# Quadratic Stark shift of the contact hyperfine coupling: a bismuth-like donor in silicon

## Problem

A donor electron in silicon has contact hyperfine coupling $A\,\mathbf I\cdot\mathbf S$ to the donor nucleus. A uniform static field $F$ acts on the electron. The task is to find the shift of $A$ to second order in $F$, and to use it to test how far a central-cell attraction suppresses the shift.

**Premises**

- One isotropic valley, effective mass $m^*$, 1s envelope $\psi$.
- $A=C\,|\psi(0)|^2$ with $\psi$ normalised and $C$ independent of $F$.
- $F$ is the field inside the crystal, along $+z$. The electron charge is $-e$ with $e>0$, so the field adds the potential energy $+eFz$.
- $\delta A=A(F)-A(0)$. Frequencies are $A/h$ and $\delta A/h$.

**Three donors to compare**

- **B (bare):** Coulomb attraction screened by the dielectric constant $\varepsilon$ of silicon, mass $m^*$.
- **C (stronger attraction):** mass $m^*$, Coulomb strength raised until the 1s binding energy is $E_c$. This rescaled Coulomb potential represents the central-cell attraction.
- **M (heavier mass):** dielectric constant $\varepsilon$, mass raised until the binding energy is $E_c$.

**Data**

| Quantity | Value | Origin |
|---|---|---|
| $\varepsilon$ | 11.7 | compiled value at 300 K, Ioffe Institute; used as the model's constant |
| $m^*/m_e$ | 0.3 | assumed |
| $E_c$ | 70 meV | assumed, for the bismuth-like donor |
| $A(0)/h$ | 1500 MHz | assumed, same for all three donors |
| $F$ | 5000 V/cm | given |
| decrease of $A/h$ in the field | 0.55 ± 0.05 MHz | illustrative reading; ± gives strict bounds |

**Questions**

1. Derive $\delta A/A$ for a hydrogenic donor.
2. Evaluate it for donor B.
3. Find the suppression factors of donors C and M.
4. Which donors agree with the reading? What binding energy does the reading give if the mass is $m^*$?
5. What happens to that energy if the normalisation loss from the p-state admixture is left out?

## Solution

### 1. The shift of the contact density

**Scaled units.** Define

$$a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad Ry^*=\frac{\hbar^2}{2m^*a^{*2}},\qquad \rho=\frac{r}{a^*},\qquad f=\frac{eFa^*}{2Ry^*}.$$

With energies in units of $2Ry^*$ the Hamiltonian is

$$h=h_0+f\rho\cos\theta,\qquad h_0=-\tfrac12\nabla^2-\frac1\rho .$$

The unperturbed state is $\psi_0=e^{-\rho}/\sqrt\pi$, with energy $-\tfrac12$. Expand $\psi=\psi_0+f\psi_1+f^2\psi_2+\dots$

For any smooth factor $u$,

$$(h_0+\tfrac12)(u\psi_0)=\psi_0\left[-\tfrac12\nabla^2u+\partial_\rho u\right].$$

**First order.** The energy has no linear term, because $\cos\theta$ averages to zero in $\psi_0$. Hence

$$(h_0+\tfrac12)\psi_1=-\rho\cos\theta\,\psi_0 .$$

Set $\psi_1=-q(\rho)\cos\theta\,\psi_0$:

$$q'-\tfrac12q''-\frac{q'}{\rho}+\frac{q}{\rho^2}=\rho\quad\Rightarrow\quad q=\rho+\tfrac12\rho^2 .$$

This $\psi_1$ vanishes at the nucleus.

**Averages.** In $\psi_0$,

$$\langle\rho^n\rangle=\frac{(n+2)!}{2^{n+1}},\qquad \langle\rho^2\rangle=3,\quad\langle\rho^3\rangle=\tfrac{15}{2},\quad\langle\rho^4\rangle=\tfrac{45}{2}.$$

The angular average of $\cos^2\theta$ is $\tfrac13$. The second-order energy coefficient is therefore

$$e_2=\langle\psi_0|\rho\cos\theta|\psi_1\rangle=-\tfrac13\langle\rho q\rangle=-\tfrac13\left(3+\tfrac{15}{4}\right)=-\tfrac94 .$$

**Second order.** The equation is

$$(h_0+\tfrac12)\psi_2=-\rho\cos\theta\,\psi_1+e_2\psi_0 .$$

Its right side has an s part and a d part. The d part of $\psi_2$ vanishes at $\rho=0$. Write the s part as $p(\rho)\psi_0$:

$$p'-\tfrac12p''-\frac{p'}{\rho}=\tfrac13\left(\rho^2+\tfrac12\rho^3\right)-\tfrac94 .$$

Insert $p'=\alpha\rho^3+\beta\rho^2+\gamma\rho$ and compare powers:

- $\rho^3$: $\alpha=\tfrac16$.
- $\rho^2$: $\beta-\tfrac52\alpha=\tfrac13$, so $\beta=\tfrac34$.
- $\rho^1$: $\gamma-2\beta=0$, so $\gamma=\tfrac32$.
- $\rho^0$: $-\tfrac32\gamma=-\tfrac94$, which is satisfied.

A constant in $p$ adds a multiple of $\psi_0$, which changes only the overall scale of $\psi$ at this order. Choose $p(0)=0$:

$$p=\tfrac1{24}\rho^4+\tfrac14\rho^3+\tfrac34\rho^2 .$$

**Normalisation.** With this choice $\psi(0)=\psi_0(0)$ through order $f^2$, but $\psi$ is not normalised. Its norm is

$$N=\langle\psi|\psi\rangle=1+f^2\left(2\langle p\rangle+\tfrac13\langle q^2\rangle\right)+O(f^4).$$

The d part is orthogonal to $\psi_0$ and enters $N$ at order $f^4$. The two averages are

$$2\langle p\rangle=2\left(\tfrac{15}{16}+\tfrac{15}{8}+\tfrac94\right)=\tfrac{81}{8},$$

$$\tfrac13\langle q^2\rangle=\tfrac13\left(3+\tfrac{15}{2}+\tfrac{45}{8}\right)=\tfrac{43}{8}.$$

The normalised contact density is $|\psi_0(0)|^2/N$, so to second order

$$\boxed{\frac{\delta A}{A}=-\left(\frac{81}{8}+\frac{43}{8}\right)f^2=-\frac{31}{2}\left(\frac{eFa^*}{2Ry^*}\right)^2}$$

The term $\tfrac{81}{8}$ comes from the s-state admixture. The term $\tfrac{43}{8}$ is the density lost to the p-state admixture. Both reduce $A$.

### 2. Donor B

The lengths and energies are

- $a^*$ = 2.06 nm,
- $Ry^*$ = 29.8 meV,
- $eFa^*$ = 1.03 meV.

Division by $2Ry^*$ gives the pure number $f$ = 0.0173. Then

- $\delta A/A$ = −0.00464,
- $\delta A/h$ = −6.96 MHz.

Writing $\delta A/A=\eta F^2$, the coefficient is $\eta$ = −0.0186 µm²/V².

### 3. Donors C and M

Both donors are hydrogenic, so the boxed result applies with their own radius $a$ and binding energy $E$:

$$\frac{\delta A}{A}=-\frac{31}{8}\left(\frac{eFa}{E}\right)^2 .$$

Define the suppression factor $S$ as this shift divided by the shift of donor B at the same $F$.

**Donor C.** At fixed mass the radius follows from the binding energy:

$$a_c=\frac{\hbar}{\sqrt{2m^*E_c}},\qquad \frac{\delta A}{A}=-\frac{31}{16}\,\frac{e^2F^2\hbar^2}{m^*E_c^3},\qquad S_C=\left(\frac{Ry^*}{E_c}\right)^3 .$$

Two powers of $E_c$ come from the energy denominator, and one comes from the squared radius. The equivalent dielectric constant is $\varepsilon\sqrt{Ry^*/E_c}$ = 7.64. It describes the attraction to the donor; the force of the applied field remains $eF$ in magnitude.

**Donor M.** At fixed $\varepsilon$ the radius is

$$a_m=\frac{e^2}{8\pi\varepsilon_0\varepsilon E_c}=a^*\frac{Ry^*}{E_c},\qquad S_M=\left(\frac{Ry^*}{E_c}\right)^4 .$$

The required mass is $m^*E_c/Ry^*$ = 0.704 $m_e$.

| Donor | Radius (nm) | Binding energy (meV) | $S$ | $\delta A/A$ | $\delta A/h$ (MHz) |
|---|---|---|---|---|---|
| B | 2.06 | 29.8 | 1 | −0.00464 | −6.96 |
| C | 1.35 | 70 | 0.0773 | −3.59 × 10⁻⁴ | −0.538 |
| M | 0.879 | 70 | 0.0329 | −1.53 × 10⁻⁴ | −0.229 |

Donors C and M have the same binding energy but different shifts. Binding energy alone therefore does not fix the suppression; the radius is needed too.

### 4. The test

The reading bounds the decrease of $A/h$ between 0.50 MHz and 0.60 MHz.

- Donor B gives a decrease above the upper bound. The reading rejects the unsuppressed model.
- Donor C gives a decrease inside the bounds.
- Donor M gives a decrease below the lower bound. The reading rejects this form of contraction at the assumed $E_c$.

For fixed mass $m^*$ the cubic law can be inverted. Let $\Delta_B$ be the decrease of $A/h$ for donor B and $\Delta$ the measured decrease:

$$E=Ry^*\left(\frac{\Delta_B}{\Delta}\right)^{1/3}.$$

The central reading gives $E$ = 69.5 meV. The bounds give the interval from 67.5 meV to 71.7 meV, which contains the assumed $E_c$ = 70 meV. The larger decrease belongs to the lower energy.

Donors C and M are compared with the bounds of the reading by plotting their decrease of $A/h$ against the binding energy $E_c$, at $F$ = 5000 V/cm and $A(0)/h$ = 1500 MHz, with $m^*$ = 0.3 $m_e$ held fixed for C and $\varepsilon$ = 11.7 for M. At the assumed $E_c$ the curve of donor C lies between the bounds and that of donor M below them. Donor M would meet the reading only at a lower binding energy.

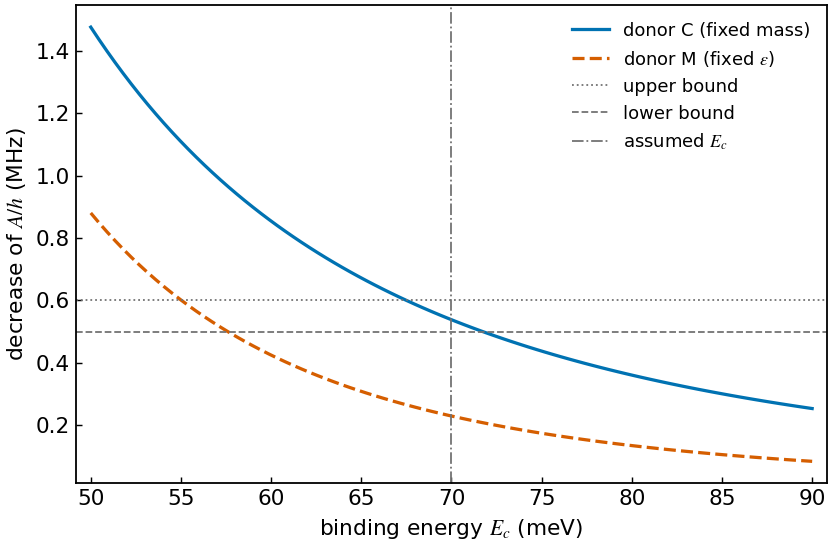

Near the central reading, the logarithmic derivative is

$$\frac{dE}{E}=-\frac13\frac{d\Delta}{\Delta},$$

so a small relative error of the reading enters the energy with one third of its size.

These conclusions concern the model donors with the assumed $m^*$, $E_c$ and $A(0)$.

### 5. Leaving out the p-state loss

Without the term $\tfrac{43}{8}$ the coefficient would be $\tfrac{81}{8}$ instead of $\tfrac{31}{2}$. Every predicted shift would be multiplied by $\tfrac{81}{124}$, and every energy inferred from a reading by $(81/124)^{1/3}$ = 0.868.

The central reading would then give 60.3 meV, and the upper end of the interval would be 62.2 meV. That end lies below $E_c$, so donor C would be rejected wrongly. The suppression factors $S_C$ and $S_M$ would not reveal the error, because the numerical coefficient cancels in them.

**Result.** For the bismuth-like donor C,

$$\frac{\delta A}{A}=-\frac{31}{2}\left(\frac{eFa_c}{2E_c}\right)^2,$$

which equals −3.59 × 10⁻⁴ at 5000 V/cm: a decrease of $A/h$ by 0.538 MHz, smaller than that of donor B by the factor $S_C$ = 0.0773.